Many people expect a bound electron to come loose once the thermal energy $k_BT$ is about as large as its binding energy. For 126 meV that would mean roughly 1460 K. The figure shows a calculated test case: a model of the semiconductor 4H-SiC with $10^{17}$ nitrogen donors per cm³, half on "h" sites and half on "k" sites, where the electron is bound by 126 meV. An ionised donor has lost its electron to the conduction band.

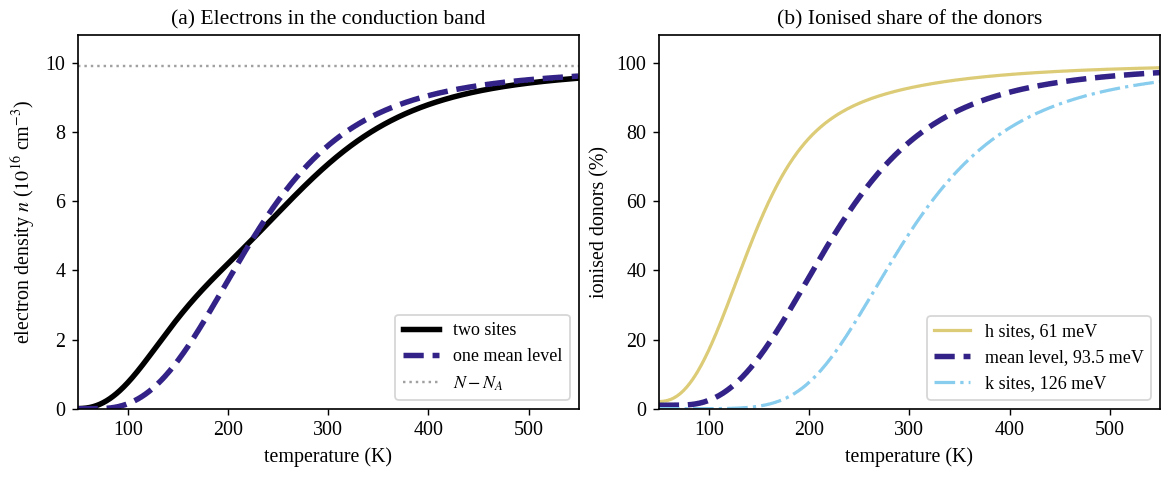

**Readings.** In panel (b), follow the light blue curve up to 50 %. It gets there at $T = 300 \pm 5$ K, where $k_BT$ is only 25.85 meV, about a fifth of the binding energy. At the same temperature, the solid black curve in panel (a) gives the density of free electrons, $n = (7.1 \pm 0.2)\times10^{16}$ cm⁻³.

**What makes up for the missing energy?** Compare two arrangements of one electron and one donor. Either the electron sits in a particular state on the donor, or it sits in a particular state at the bottom of the band and the donor is empty. The second arrangement is less likely by the Boltzmann factor $e^{-E/k_BT}$, with $E$ the binding energy. But the band offers many more states. Let $N_c$ be their effective number per volume, in which higher states count for less. Each free electron then has $N_c/n$ band states to its share, against 2 on a donor, one for each spin direction. Half the donors are ionised when number and Boltzmann factor balance:

$$\frac{N_c}{2n}\,e^{-E/k_BT}=1 \quad\Rightarrow\quad N_c = 2n\,e^{E/k_BT}.$$

**Result.** With $e^{126/25.85}\approx131$,

$$N_c \approx 2\times 7.1\times10^{16}\times131\ \text{cm}^{-3}\approx1.9\times10^{19}\ \text{cm}^{-3}.$$

**Uncertainty.** The 5 K matter most. They shift the temperature by under 2 %, but the exponential turns this into about 8 %. The reading of $n$ adds about 3 %. So

$$N_c=(1.9\pm0.2)\times10^{19}\ \text{cm}^{-3}.$$

This error covers the reading alone. The model itself uses a round value for the electron mass in the band and just two bound states per donor; a real nitrogen donor has further ones.

That makes about 260 band states for every free electron. The electrons leave the donors long before $k_BT$ reaches the binding energy because there are so many places to go.

**Your turn.** The h sites bind by 61 meV. Find where the yellow curve passes 50 %, work out $k_BT$ there (0.0862 meV per kelvin), and divide 61 meV by it. The quotient shows whether the k sites were a special case.